\section*{Which changes move the compression point, the intercept, or the gap between them?}

I model a 65 nm CMOS low-noise amplifier at 2.4 GHz by a memoryless cubic: its real coefficients are the same at every frequency involved. With $x$ the voltage at the input port and $y$ the output voltage,
\begin{equation}
y=a_1x+a_3x^3,\qquad a_1>0,\quad a_3<0 .
\end{equation}
The assumed coefficients are $a_1=10$ and $a_3=-400$ V$^{-2}$, and the assumed port resistance is $R=50$ $\Omega$. Amplitudes $A$ are peak values, and a tone carries power $A^2/(2R)$.

My question: how do the single-tone 1 dB compression point, the input intercept IIP3 and their gap respond when I change one thing at a time?

\subsection*{Baseline}

For $x=A\cos\omega t$, the identity $\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta$ gives the fundamental amplitude $a_1A-\tfrac34|a_3|A^3$.

For two tones of amplitude $A$ each, at 2.4 and 2.401 GHz, the term $3a_3x_1^2x_2$ puts an amplitude $\tfrac34|a_3|A^3$ at $2f_1-f_2=2.399$ GHz. I define IIP3 per tone, by extrapolating the small-signal lines $a_1A$ and $\tfrac34|a_3|A^3$ until they meet:
\begin{equation}
A_{\mathrm{IP3}}^2=\frac43\left|\frac{a_1}{a_3}\right| .
\end{equation}
With $u=A^2/A_{\mathrm{IP3}}^2$, the single-tone gain relative to its small-signal value is $1-u$. It has dropped by 1 dB when
\begin{equation}
u=\delta,\qquad \delta=1-10^{-1/20},\qquad
A_{\mathrm{1dB}}^2=\frac43\,\delta\left|\frac{a_1}{a_3}\right| .
\end{equation}
The prefactor $\tfrac43\delta$ is 0.145. The coefficients cancel in the ratio, so the gap is
\begin{equation}
G=-10\log_{10}\delta ,
\end{equation}
which is 9.64 dB. For my assumed coefficients IIP3 is $-4.77$ dBm and the compression point is $-14.4$ dBm.

\subsection*{Change 1: a new bias halves $|a_3|$ at fixed $a_1$}

\textbf{Reasoning.} Both thresholds are set by the product $|a_3|A^2$. Half the coefficient allows twice the power, so both points rise equally and the gap stays.

\textbf{Calculation.} $|a_1/a_3|$ doubles, and each point rises by $10\log_{10}2$, or 3.01 dB.

\subsection*{Change 2: the input network doubles the voltage reaching the cubic}

I keep the port resistance and take the added voltage ratio as equal for all tones.

\textbf{Reasoning.} The transistor now meets its old drive at half the port voltage. Both points must fall, again equally.

\textbf{Calculation.} Referred to the port, $a_1\to2a_1$ and $a_3\to8a_3$. The ratio $|a_1/a_3|$ falls to a quarter, and both points drop by 6.02 dB.

\subsection*{Change 3: I measure compression with both equal tones on}

\textbf{Reasoning.} The second tone acts on the first through $3a_3x_1x_2^2$. The mean of $x_2^2$ is $A^2/2$, so this adds $\tfrac32a_3A^2x_1$, twice the self-compression term $\tfrac34a_3A^2x_1$. The gain loss triples, and the power per tone at compression must fall to a third. IIP3 is already a two-tone quantity and stays, so the gap widens.

\textbf{Calculation.} The relative gain is now
\begin{equation}
1-3u=1-\delta\quad\Rightarrow\quad u=\frac{\delta}{3}.
\end{equation}
The compression point per tone drops by 4.77 dB, and the gap becomes 14.4 dB.

\subsection*{Change 4: a fifth-order term appears}

I add $a_5x^5$ with an assumed $a_5=+12000$ V$^{-4}$.

\textbf{Reasoning.} Its intermodulation grows as $A^5$, so the small-signal third-order line and IIP3 stay. At the fundamental it has the sign of $a_1$ and restores gain. Compression comes later and the gap shrinks.

For the size, $\cos^5\theta$ contains $\tfrac58\cos\theta$, so the 1 dB condition reads
\begin{equation}
1-u+ku^2=1-\delta,\qquad k=\frac{5a_5A_{\mathrm{IP3}}^4}{8a_1},
\end{equation}
with $k=0.833$. Hence $u=\delta+ku^2>\delta+k\delta^2$, and the rise must exceed $10\log_{10}(1+k\delta)$, which is 0.377 dB.

\textbf{Calculation.} The smaller root is the first crossing:
\begin{equation}
u=\frac{2\delta}{1+\sqrt{1-4k\delta}},\qquad 4k\delta<1 .
\end{equation}
The compression point rises by 0.461 dB. If I reverse the sign of $a_5$, then $k\to-k$ and the point falls by 0.349 dB.

\subsection*{Summary of responses}

\begin{tabular}{lccc}
Change & Compression point (dB) & IIP3 (dB) & Gap (dB)\\
\hline
1. $|a_3|$ halved & $+$3.01 & $+$3.01 & 9.64\\
2. Input voltage doubled & $-$6.02 & $-$6.02 & 9.64\\
3. Second tone on & $-$4.77 & 0 & 14.4\\
4. $a_5>0$ added & $+$0.461 & 0 & 9.17\\
4. $a_5<0$ added & $-$0.349 & 0 & 9.98\\
\end{tabular}

Changes 1 and 2 alter the coefficients within the cubic, and the gap cancels them. Change 3 alters the compression test and change 4 alters the polynomial; each moves the compression point while IIP3 stands still.

Input power per tone, measured in dB from the IIP3 of each case, is varied here to show the relative gain, with $|k|$ held at 0.833 for the two fifth-order curves. Each curve meets the 1 dB compression line at minus its gap, and changes 1 and 2 stay on the one-tone cubic curve. The second tone moves the crossing far to the left, while the fifth-order term shifts it only slightly, to the right for $a_5>0$ and to the left for $a_5<0$.

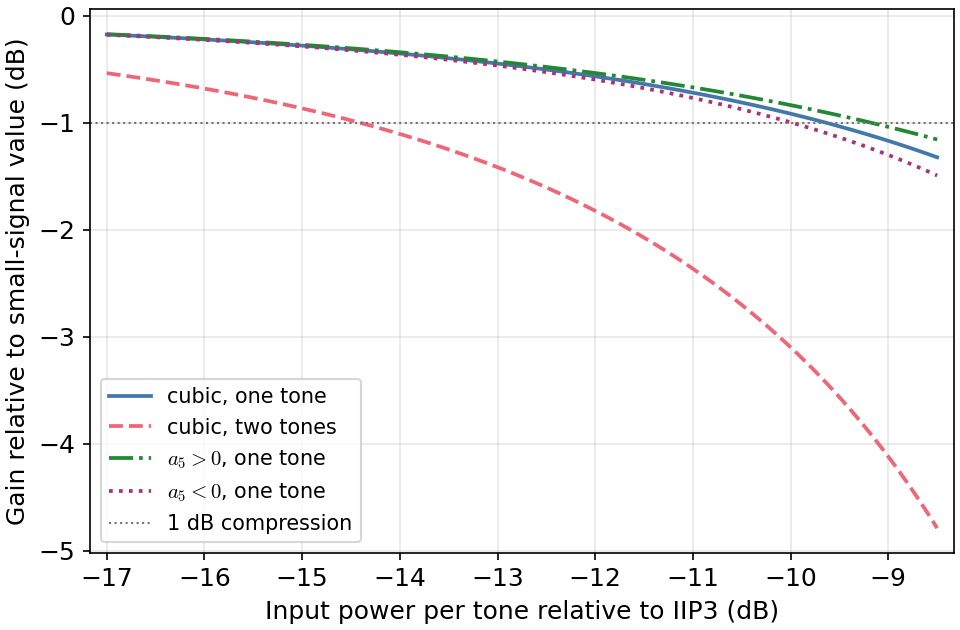

